# The direct logarithmic law of self-limiting nitridation

**Problem.** A silicon surface is exposed at constant temperature to atomic nitrogen. The atoms cross the growing nitride by diffusion and can be lost on the way.

- (a) Derive the growth rate as a function of the thickness $x$, and find when it takes the form $dx/dt=v_0e^{-x/L}$.
- (b) Integrate this rate law for a film that starts from zero thickness.
- (c) Find the thickness added by a decade of time.
- (d) Show in what sense the growth is self-limiting.
- (e) Bound the departure from the logarithmic law when the condition found in (a) is dropped.
- (f) Evaluate the results for a model of Si(111) exposed to atomic nitrogen at 700 °C.

## Premises and conventions

The film is planar and laterally uniform. Its thickness $x(t)$ is a continuous variable, with $x(0)=0$ unless another starting value is stated. The depth $z$ is measured from the outer face of the film, so the interface with the silicon lies at $z=x$. Fluxes count as positive toward the silicon, and $\ln$ is the natural logarithm.

1. **Supply.** The mobile species is atomic nitrogen, with concentration $C(z)$ in the film. The gas holds the concentration at the outer face at $C_0$.
2. **Transport.** The atoms obey Fick's law with diffusivity $D$, so their flux is $-D\,\partial C/\partial z$. New nitride forms at the interface. The existing film is therefore at rest relative to its outer face, and the flux has no drift term.
3. **Loss.** Mobile atoms are removed at the rate $kC$ per unit volume. They pass into an inactive form that neither adds to the volume of the film nor changes its properties.
4. **Interface reaction.** The silicon consumes the flux $J=\kappa C(x)$, where $\kappa$ is a reaction velocity. The nitride holds $N$ bound nitrogen atoms per unit volume, so $dx/dt=J/N$.
5. **Quasi-steady state.** At each instant the concentration profile is the steady profile for the current thickness.

The quantities $C_0$, $D$, $k$, $\kappa$ and $N$ are positive and independent of depth, thickness and time.

## (a) The growth rate

**Step 1. Balance of atoms.** The number of mobile atoms in a thin slice changes by the difference of the fluxes through its faces and by the loss inside it. Premises 2 and 3 give

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}-kC. \tag{1}$$

By premise 5 the left side is set to zero, which leaves

$$\frac{d^2C}{dz^2}=\frac{C}{L^2},\qquad L=\sqrt{\frac{D}{k}}. \tag{2}$$

The length $L$ is the diffusion length of an atom during its mean lifetime $1/k$.

**Step 2. Boundary conditions.** Write the general solution of (2) in terms of the distance $x-z$ from the interface:

$$C(z)=A\cosh\frac{x-z}{L}+B\sinh\frac{x-z}{L}.$$

At $z=x$ the concentration is $A$ and the diffusive flux is $DB/L$. By premise 4 this flux equals $\kappa A$, so

$$B=\beta A,\qquad \beta=\frac{\kappa L}{D}.$$

With the reduced thickness $u=x/L$, premise 1 reads $C_0=A(\cosh u+\beta\sinh u)$. This fixes $A$, and the profile is

$$C(z)=C_0\,\frac{\cosh[(x-z)/L]+\beta\sinh[(x-z)/L]}{\cosh u+\beta\sinh u}. \tag{3}$$

**Step 3. Rate of growth.** Premise 4 gives $dx/dt=\kappa A/N$, that is,

$$\frac{dx}{dt}=\frac{\kappa C_0}{N(\cosh u+\beta\sinh u)}. \tag{4}$$

Express the hyperbolic functions through exponentials:

$$\cosh u+\beta\sinh u=\frac{1+\beta}{2}\,e^{u}\left(1+\rho e^{-2u}\right),\qquad \rho=\frac{1-\beta}{1+\beta}.$$

Since $\beta$ is positive and finite, $|\rho|<1$. Equation (4) becomes

$$\frac{dx}{dt}=\frac{v_0\,e^{-x/L}}{1+\rho\,e^{-2x/L}},\qquad v_0=\frac{2\kappa C_0}{(1+\beta)N}. \tag{5}$$

**Step 4. The exponential form.** The denominator in (5) equals 1 at every thickness when $\rho=0$. This is the matching condition

$$\beta=1,\qquad\text{or}\qquad \kappa=\frac{D}{L}=\sqrt{Dk},$$

which is adopted as a further premise in parts (b) to (d). Under it,

$$\frac{dx}{dt}=v_0\,e^{-x/L},\qquad v_0=\frac{\kappa C_0}{N}. \tag{6}$$

The profile (3) then reduces to $C_0e^{-z/L}$. The flux entering the film is $DC_0/L$ at every thickness, and the fraction $e^{-x/L}$ of it reaches the silicon. The constant $v_0$ is the growth rate on the bare surface, and each added thickness $L$ divides the rate by $e$.

## (b) Integration

**Step 5. Separation of variables.** Multiply (6) by $e^{x/L}$ and integrate from the initial state:

$$\int_0^x e^{x'/L}\,dx'=\int_0^t v_0\,dt',$$

$$L\left(e^{x/L}-1\right)=v_0t. \tag{7}$$

The left side of (7) increases strictly from zero to infinity with $x$, so each $t\ge0$ determines one thickness. Solving for it gives the **direct logarithmic law**

$$\boxed{\,x(t)=L\ln\left(1+\frac{v_0t}{L}\right)=L\ln(1+\theta)\,} \tag{8}$$

with the characteristic time $\tau=L/v_0$ and the reduced time $\theta=t/\tau$.

**Step 6. Check by substitution.** Equation (8) gives $x(0)=0$, and its derivative is

$$\frac{dx}{dt}=\frac{v_0}{1+\theta}=\frac{L}{t+\tau}. \tag{9}$$

Since $e^{-x/L}=1/(1+\theta)$, this agrees with (6). Equation (9) also shows that the reciprocal growth rate is linear in time, with slope $1/L$ and intercept $1/v_0$.

**Step 7. Short and long times.** For $\theta<1$ the series of the logarithm gives

$$x=v_0t\left(1-\frac{\theta}{2}+\frac{\theta^2}{3}-\dots\right),$$

so growth starts linearly in time. For long times, factor $\theta$ out of the argument in (8):

$$x=L\ln\frac{t}{\tau}+L\ln\left(1+\frac{\tau}{t}\right). \tag{10}$$

Because $0<\ln(1+y)<y$ for $y>0$, the last term lies between zero and $L\tau/t$. The thickness as a function of $\ln t$ thus approaches from above a straight line of slope $L$, and that line crosses $x=0$ at $t=\tau$.

**Step 8. The time scales behind premise 5.** At fixed thickness, a disturbance of the steady profile obeys (1), vanishes at $z=0$ and satisfies the interface condition. Its normal modes are $\sin(pz)$, where $p$ is a positive root of $Dp\cos(px)+\kappa\sin(px)=0$. Substitution in (1) shows that each mode decays at the rate $k+Dp^2$, so the profile relaxes in a time shorter than $1/k$.

By (9), the growth rate changes on the time scale $t+\tau$, which is at least $\tau$. The profile therefore relaxes much faster than the growth rate changes when

$$k\tau=\frac{kLN}{\kappa C_0}=\frac{N}{C_0}\gg1, \tag{11}$$

where the matching condition was used in the form $\kappa=kL$. Condition (11) states that the mobile atoms are dilute compared with the bound ones.

## (c) Thickness added per decade

**Step 9. The gain from $t$ to $10t$.** Subtract two values of (8):

$$\Delta(t)=x(10t)-x(t)=L\ln\frac{1+10\theta}{1+\theta}. \tag{12}$$

The gain vanishes at $\theta=0$ and rises monotonically, because

$$\frac{d\Delta}{d\theta}=\frac{9L}{(1+\theta)(1+10\theta)}>0.$$

Taking the factor 10 out of the argument in (12) gives

$$\Delta=L\ln10-L\ln\left(1+\frac{9}{1+10\theta}\right). \tag{13}$$

The subtracted term is positive and tends to zero as $\theta\to\infty$. Hence **a decade of time adds less than $L\ln10$, and the gain approaches this value for $t\gg\tau$.** The limiting gain is $L\ln10=$ 2.303 $L$.

**Step 10. Approach to the limit.** The gain reaches a fraction $f$ of its limit, with $0<f<1$, when $(1+10\theta)/(1+\theta)=10^f$. This equation is linear in $\theta$, and the decade in question starts at

$$t_f=\tau\,\frac{10^f-1}{10-10^f}. \tag{14}$$

## (d) The meaning of self-limiting

**Step 11. Time needed for a given thickness.** The logarithm in (8) is unbounded, so the law has no finite final thickness. The limitation lies in the time required, which by (7) is

$$t(x)=\tau\left(e^{x/L}-1\right). \tag{15}$$

Each further thickness $L$ multiplies $t+\tau$ by $e$. Since $e^{2u}-1=(e^u-1)(e^u+1)$, doubling a thickness $x$ multiplies the exposure time by

$$\frac{t(2x)}{t(x)}=e^{x/L}+1. \tag{16}$$

**Step 12. Sensitivity to the supply.** The concentration $C_0$ enters $v_0$ as a factor and does not enter $L$. Multiplying $C_0$ by $q>1$ therefore multiplies $\theta$ by $q$ at a fixed time, and the thickness rises by

$$\delta x=L\ln\frac{1+q\theta}{1+\theta}<L\ln q. \tag{17}$$

The inequality follows from $1+q\theta<q(1+\theta)$. The bound is independent of time while $x$ keeps growing, so the relative change $\delta x/x$ tends to zero at long times.

**Step 13. Sensitivity to an initial film.** If a layer of the same nitride with thickness $x_0$ is present at $t=0$, the lower limit of the thickness integral in Step 5 becomes $x_0$. Then

$$x=L\ln\left(e^{x_0/L}+\theta\right)=L\ln(1+\theta)+L\ln\left(1+\frac{e^{x_0/L}-1}{1+\theta}\right). \tag{18}$$

The last term falls from $x_0$ at $t=0$ toward zero. Films with different starting thicknesses thus converge on the curve (8).

## (e) An interface reaction of any velocity

**Step 14. Integration of the full rate law.** Drop the matching condition and keep premises 1 to 5. Take $v_0$ from (5), and define $\tau$ and $\theta$ with this value. Equation (5) separates as $(e^u+\rho e^{-u})\,du=d\theta$, and integration from $u=0$ gives

$$e^u-1+\rho\left(1-e^{-u}\right)=\theta. \tag{19}$$

Multiplication by $e^u$ yields the quadratic $e^{2u}-be^u-\rho=0$, with $b=1+\theta-\rho$. At $\theta=0$ its discriminant is $(1+\rho)^2$, so the root that starts at $e^u=1$ is the one with the plus sign:

$$x=L\ln\frac{b+\sqrt{b^2+4\rho}}{2}. \tag{20}$$

For $\rho=0$ this is (8).

**Step 15. Bound on the departure.** Rearranging (19) gives

$$\frac{e^u}{1+\theta}=1-\frac{\rho\,(1-e^{-u})}{1+\theta}.$$

Here $0\le1-e^{-u}<1$, so the right side differs from 1 by at most $a=|\rho|/(1+\theta)$, which is less than 1. Take logarithms and use $\ln(1+a)\le-\ln(1-a)$:

$$\left|x-L\ln(1+\theta)\right|\le-L\ln\left(1-\frac{|\rho|}{1+\theta}\right). \tag{21}$$

The bound tends to zero as $\theta\to\infty$. Within premises 1 to 5, the direct logarithmic law therefore holds at all times for $\beta=1$ and is the long-time asymptote for every other positive $\beta$. The limiting gain per decade is $L\ln10$ in each case, independent of $\kappa$ and $C_0$.

**Step 16. The role of the loss.** Let $k\to0$ at fixed $D$, $\kappa$ and $x$. Then $\cosh u\to1$ and $\beta\sinh u\to\kappa x/D$, and (4) integrates to

$$x+\frac{\kappa x^2}{2D}=\frac{\kappa C_0}{N}\,t.$$

Without loss the thickness grows as $\sqrt t$ at long times. In this model the logarithm is thus a consequence of premise 3.

## (f) Numerical illustration

Consider a model of Si(111) exposed to atomic nitrogen at 700 °C. The temperature and the orientation enter through the parameters below. All five are assumed values, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 1.0 × 10⁻¹³ cm²/s |
| Loss constant $k$ | 40 s⁻¹ |
| Reaction velocity $\kappa$ | 20 nm/s |
| Mobile nitrogen at the outer face, $C_0$ | 1.0 × 10²⁰ cm⁻³ |
| Bound nitrogen in the film, $N$ | 5.0 × 10²² cm⁻³ |

Equation (2) gives $L=$ 0.500 nm. The assumed $\kappa$ is chosen to equal $D/L$, so $\beta=1$ and (8) applies at all times. The initial rate is $v_0=$ 0.0400 nm/s, and the characteristic time is $\tau=$ 12.5 s. The product $k\tau=$ 500 satisfies condition (11).

Equations (8), (9) and (12) give the following values.

| $t$ (s) | $x$ (nm) | $dx/dt$ (nm/s) | Gain $\Delta$ from $t$ to $10t$ (nm) | $\Delta/(L\ln10)$ |
|---|---|---|---|---|
| 10 | 0.294 | 0.0222 | 0.805 | 0.6990 |
| 100 | 1.099 | 0.00444 | 1.099 | 0.9542 |
| 1000 | 2.197 | 4.94 × 10⁻⁴ | 1.146 | 0.9951 |
| 10000 | 3.343 | 4.99 × 10⁻⁵ | 1.151 | 0.9995 |

The gains rise toward the limit $L\ln10=$ 1.151 nm and stay below it. By (14), they exceed the fraction $f=$ 0.99 of this limit for decades that start after 482 s.

By (15), a film of 2 nm takes 670 s. A film twice as thick takes 3.72 × 10⁴ s, which is longer by the factor 55.6 of (16). By (17), raising $C_0$ by 10 % adds 0.0471 nm to the film grown in 1000 s, a change of 2.1 %.

To test the matching condition, replace $\kappa$ by an assumed 200 nm/s, so that $\beta=$ 10, $\rho=$ −0.818 and $v_0=$ 0.0727 nm/s. After 100 s the full solution (20) gives 1.396 nm, and the logarithmic law (8) with this $v_0$ gives 1.372 nm. The difference of 0.024 nm lies within the bound of 0.027 nm set by (21).

A common slope of 1.151 nm per decade emerges at long times when the thickness is plotted against time on a logarithmic axis for $\kappa=$ 20 and 200 nm/s, with $D$, $k$, $C_0$ and $N$ fixed at the tabulated values. For $\beta=1$ the curve approaches from above the straight line $L\ln(t/\tau)$, which leaves zero at $\tau=$ 12.5 s. For $\beta=$ 10 the full solution (20) lies above the logarithmic law (8) with the same $v_0$ at first and then merges with it, so the faster interface reaction shifts the long-time line without changing its slope.

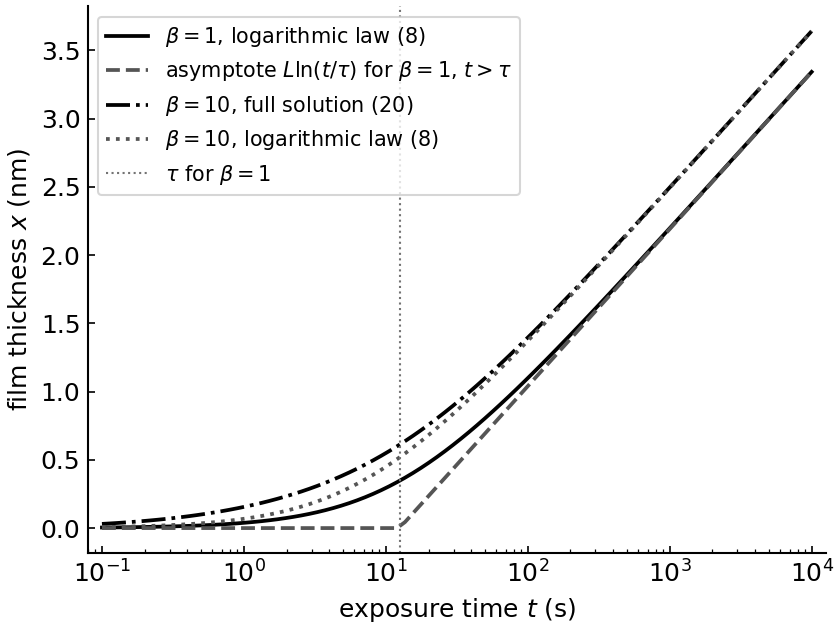

